## Appendix: The optimised effective potential of two same-spin electrons on three radial shells

### A.1 General statement

Hartree atomic units are used. Consider one spin channel with real orthonormal orbitals, $h_s\phi_l=\varepsilon_l\phi_l$, where $h_s=-\tfrac12\nabla^2+v_s$ and the occupied levels are nondegenerate. Sums over $i$ cover the occupied orbitals, which in the majority channel of Li are 1s and 2s. We write $v_s=v_{\rm ext}+v_H+v_x$, with the field of the minority electron held fixed and counted in $v_{\rm ext}$.

The density matrix is $\gamma(\mathbf r,\mathbf r')=\sum_i\phi_i(\mathbf r)\phi_i(\mathbf r')$, and its diagonal is the spin density $n$. With $w=1/|\mathbf r-\mathbf r'|$, the exchange energy is $E_x=-\tfrac12\iint w\gamma^2$. The orbital potentials $u_i$ are defined by

$$u_i\phi_i=\tfrac12\,\frac{\delta E_x}{\delta\phi_i}=K\phi_i ,$$

where the operator $K$ has the kernel $-w\gamma$. Put $M=v_x-K$ and $M_{li}=\langle\phi_l|M|\phi_i\rangle$. Then $\Delta_i\equiv M_{ii}=\bar v_i-\bar u_i$ is the difference of the averages of $v_x$ and $u_i$ over $\phi_i^2$. The orbital shifts $\psi_i$ solve

$$(h_s-\varepsilon_i)\psi_i=-(v_x-u_i-\Delta_i)\phi_i,\qquad\langle\phi_i|\psi_i\rangle=0. \tag{A1}$$

Expanded in the whole spectrum, occupied levels included, they are

$$\psi_i=-\sum_{l\ne i}\frac{M_{li}}{\varepsilon_l-\varepsilon_i}\,\phi_l. \tag{A2}$$

A variation $\delta v_s$ produces orbital changes $\delta\phi_i$ of the form (A2), with $\delta v_s$ in place of $M$. The derivative of the total energy with respect to $\phi_i$ is $2(h_s-M)\phi_i$, so

$$\delta E=-2\sum_i\langle\delta\phi_i|M|\phi_i\rangle=-2\int\delta v_s\sum_i\phi_i\psi_i\,d^3r .$$

The optimised effective potential (OEP) makes $E$ stationary, and therefore obeys

$$S\equiv\sum_i\phi_i\psi_i=0. \tag{A3}$$

The orbital equation, $(v_s-\varepsilon_i)\phi_i=\tfrac12\nabla^2\phi_i$, gives

$$\phi_i(h_s-\varepsilon_i)\psi_i=\nabla\cdot(\psi_i\nabla\phi_i)-\tfrac12\nabla^2(\phi_i\psi_i).$$

Multiply (A1) by $\phi_i$ and sum over $i$. The term $\nabla^2S$ vanishes by (A3), leaving

$$v_x=v_S+\frac1n\sum_i\Delta_i\phi_i^2+R,\qquad R=-\frac1n\sum_i\nabla\cdot(\psi_i\nabla\phi_i), \tag{A4}$$

where $v_S=\sum_i\phi_i^2u_i/n$ is the Slater potential. The first two terms have the Krieger–Li–Iafrate (KLI) form. For exponentially decaying orbitals and shifts, Gauss's theorem gives $\int nR\,d^3r=0$: the remainder has zero density-weighted average.

A constant added to $v_x$ raises all $\Delta_i$ equally and leaves the shifts unchanged. We fix it by $\Delta_2=0$.

### A.2 The model

For s orbitals write $\phi_i=P_i/(\sqrt{4\pi}\,r)$ and $\psi_i=Q_i/(\sqrt{4\pi}\,r)$. The Coulomb kernel reduces to its angular average $1/\max(r,r')$, and

$$4\pi r^2\sum_i\nabla\cdot(\psi_i\nabla\phi_i)=\frac{d}{dr}\sum_i\left(Q_iP_i'-\frac{Q_iP_i}{r}\right)=\frac{d}{dr}\sum_iQ_iP_i', \tag{A5}$$

where the last step uses (A3).

Now restrict the radius to shells $r_j=jd$. From here on $\phi_i(j)$ and $\psi_i(j)$ stand for $\sqrt d\,P_i(r_j)$ and $\sqrt d\,Q_i(r_j)$, integrals become sums, and $n(j)$ is a shell occupation.

With one occupied, nodeless orbital, (A3) forces $\psi_1=0$ and there is no remainder. With two occupied orbitals on two shells, the two terms of $S$ cancel for any $v_x$, and no potential is determined. The smallest case with a determined potential and a remainder thus needs two electrons and three shells.

Take $j=1,2,3$, with all functions zero at $j=0$ and $j=4$, and

$$(h_sf)(j)=-t\,[f(j+1)-2f(j)+f(j-1)]+v_s(j)f(j),$$

$$t=\frac1{2d^2},\qquad w(j,k)=\frac1{d\,\max(j,k)} .$$

We take the Kohn–Sham potential $v_s(j)=\kappa t\,(j-2)$, with an assumed slope $\kappa$ of 1.75. Its levels are $\varepsilon_l=2t+\tfrac94t\,(l-2)$, with orbitals

$$\phi_1=\tfrac19(8,4,1),\qquad\phi_2=\tfrac19(4,-7,-4),\qquad\phi_3=\tfrac19(1,-4,8).$$

The nodeless $\phi_1$ represents 1s, the one-node $\phi_2$ represents 2s, and $\phi_3$ is empty. The external potential is defined as $v_s-v_H-v_x$, with the $v_x$ found below, so that these orbitals are self-consistent. The model shares its occupation and interaction kernel with the majority channel of Li; its numbers belong to the model.

### A.3 Closed-form solution

When (A2) is inserted in (A3), the terms containing $M_{12}$ cancel, and

$$S(j)=-\phi_3(j)\left[\frac{M_{31}\,\phi_1(j)}{\varepsilon_3-\varepsilon_1}+\frac{M_{32}\,\phi_2(j)}{\varepsilon_3-\varepsilon_2}\right].$$

Since $\phi_3$ has no zero and $\phi_1,\phi_2$ are linearly independent, $S=0$ requires $M_{31}=M_{32}=0$. Hence $M\phi_3=C\phi_3$ for some constant $C$. Completeness gives $\gamma(j,k)=\delta_{jk}-\phi_3(j)\phi_3(k)$, and division by $\phi_3(j)$ yields the OEP:

$$v_x(j)=C-w(j,j)+\sum_kw(j,k)\,\phi_3(k)^2. \tag{A6}$$

For any two vectors $f$ and $g$ it follows that

$$\langle f|M|g\rangle=C\langle f|g\rangle+\sum_{j<k}w(j,k)\,A_f(j,k)\,A_g(j,k),$$

with $A_f(j,k)=f(j)\phi_3(k)-f(k)\phi_3(j)$. Up to sign, these are the components of the cross product $f\times\phi_3$. Here $\phi_1\times\phi_3=\phi_2$ and $\phi_2\times\phi_3=-\phi_1$. Using $w(1,3)=w(2,3)=1/(3d)$, $w(1,2)=1/(2d)$ and $\Delta_2=0$, we obtain

$$C=-\frac{2+\phi_1(3)^2}{6d},\qquad\Delta_1=\frac{\phi_2(3)^2-\phi_1(3)^2}{6d},\qquad\mu\equiv M_{12}=-\frac{\phi_1(3)\,\phi_2(3)}{6d}.$$

The shifts (A2) become

$$\psi_1=-\theta\phi_2,\qquad\psi_2=\theta\phi_1,\qquad\theta=\frac{\mu}{\varepsilon_2-\varepsilon_1}. \tag{A7}$$

Both are nonzero, while $\phi_1\psi_1+\phi_2\psi_2$ vanishes on each shell.

The matrix elements of $M$ also give $M\phi_1=\Delta_1\phi_1+\mu\phi_2$ and $M\phi_2=\mu\phi_1$. Multiplying these by $\phi_1(j)$ and $\phi_2(j)$ respectively and adding, we find

$$v_x=v_S+\Delta_1\frac{\phi_1^2}{n}+R,\qquad R=\frac{2\mu\,\phi_1\phi_2}{n}. \tag{A8}$$

The sum $\sum_jn(j)R(j)$ vanishes because $\phi_1$ and $\phi_2$ are orthogonal.

### A.4 The remainder as a divergence

To identify (A8) with (A4), we must show that its remainder is a divergence. On a chain of any length, the orbital equation gives

$$\sum_i\phi_i(j)\,[(h_s-\varepsilon_i)\psi_i](j)=J_{j,j+1}-J_{j-1,j},$$

$$J_{jk}=t\sum_i[\psi_i(j)\phi_i(k)-\phi_i(j)\psi_i(k)].$$

By (A1), therefore,

$$n(j)R(j)=-(J_{j,j+1}-J_{j-1,j}). \tag{A9}$$

Adding $t\,[S(j+1)-S(j)]=0$ to the bond quantity turns it into

$$J_{j,j+1}=\frac1d\sum_i\frac{\psi_i(j)+\psi_i(j+1)}{2}\;\frac{\phi_i(j+1)-\phi_i(j)}{d}.$$

The difference of $J$ in (A9) is thus the finite-difference form of (A5). The sum of (A9) over shells telescopes to the two boundary bonds, where $J=0$. This is the discrete form of Gauss's theorem.

For the shifts (A7), $J_{12}=-\tfrac{16}{9}t\theta$ and $J_{23}=-\tfrac29t\theta$, so

$$nR=\tfrac29\,t\theta\,(8,-7,-1).$$

Since $\mu=\tfrac94t\theta$, this equals $2\mu\phi_1\phi_2$, in agreement with (A8).

### A.5 Numbers and the KLI potential

The KLI potential is defined by dropping $R$ and recomputing the constant from the resulting potential. For the same orbitals and with $\Delta_2=0$, it is $v^{\rm KLI}=v_S+\Delta_1^{\rm KLI}\phi_1^2/n$. Subtraction from (A8) gives

$$v_x-v^{\rm KLI}=R+\eta\,\frac{\phi_1^2}{n},\qquad\eta=\Delta_1-\Delta_1^{\rm KLI}.$$

The average of the left side over $\phi_1^2$ is $\eta$ itself. With $1-\sum_j\phi_1^4/n=\sum_j\phi_1^2\phi_2^2/n$, this fixes

$$\eta=\frac{\sum_j\phi_1^2R}{\sum_j\phi_1^2\phi_2^2/n}.$$

For an assumed spacing $d$ of 1.5 bohr, the shift amplitude $\theta$ is 0.0110. In millihartree, $C$ is -223.59, $\mu$ is 5.49, $\Delta_1$ is 20.58 and $\eta$ is 7.86. The table lists the potentials in the same unit, with $v_x$ evaluated from (A6).

| $j$ | $n$ | $v_S$ | $\Delta_1\phi_1^2/n$ | $R$ | $v_x$ | $v^{\rm KLI}$ |
|---|---|---|---|---|---|---|
| 1 | 0.988 | -661.45 | 16.46 | 4.39 | -640.60 | -651.28 |
| 2 | 0.802 | -311.72 | 5.06 | -4.73 | -311.39 | -308.59 |
| 3 | 0.210 | -222.22 | 1.21 | -2.58 | -223.59 | -221.47 |

On each shell the three terms of (A8) add up to $v_x$, to within rounding. The products $nR$ are 4.335, -3.793 and -0.542 millihartree, and they sum to zero. In contrast, $\sum_jn\,(v_x-v^{\rm KLI})=\eta$ is nonzero. The zero average is a property of the remainder in (A4), where the constants $\Delta_i$ are those of the OEP.

On which shell does the KLI potential miss the OEP most, and why? The figure shows $v_x-v^{\rm KLI}$ and its two parts, $R$ and $\eta\,\phi_1^2/n$, for $d$ = 1.5 bohr and $\kappa$ = 1.75, with straight lines joining the shell values to guide the eye. The remainder changes sign while the term in $\eta$ stays positive, so the two add up to 10.7 millihartree on the innermost shell and partly cancel on the outer two.

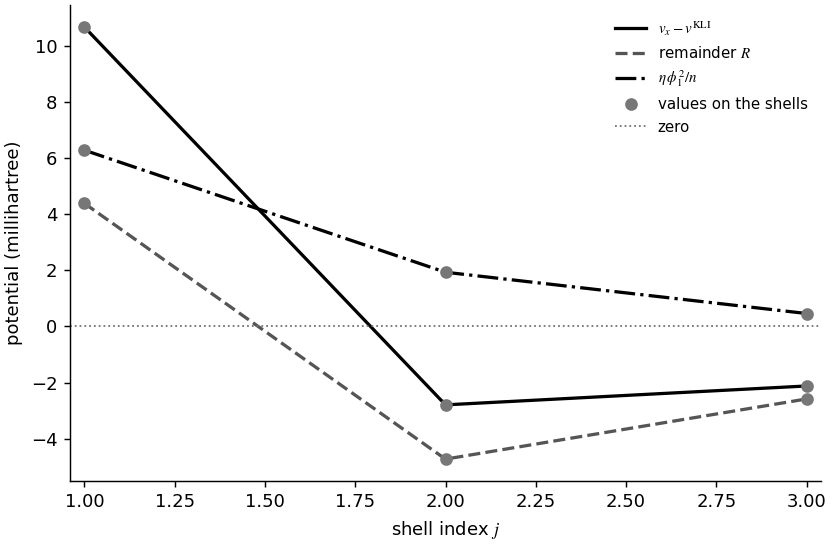

### A.6 Comparison with the general statement

The condition $S=0$, the decomposition into KLI form plus divergence, and the zero average of $R$ hold for any number $L$ of shells, as they do in the continuum. The form (A7) of the shifts is a consequence of $L=3$. With two occupied orbitals, the shifts have $2(L-2)$ components along empty orbitals, and $S=0$ imposes at most $L-1$ independent conditions on them, because $\sum_jS(j)=0$ identically. For $L>3$ the components outnumber the conditions, so (A3) no longer forces each to vanish.

For $L=3$ the shifts are an infinitesimal rotation of 1s into 2s, which leaves the density matrix unchanged to first order. Such a rotation drops out of the OEP condition (A3) but contributes to the divergence in (A4), and in this model it supplies the whole remainder.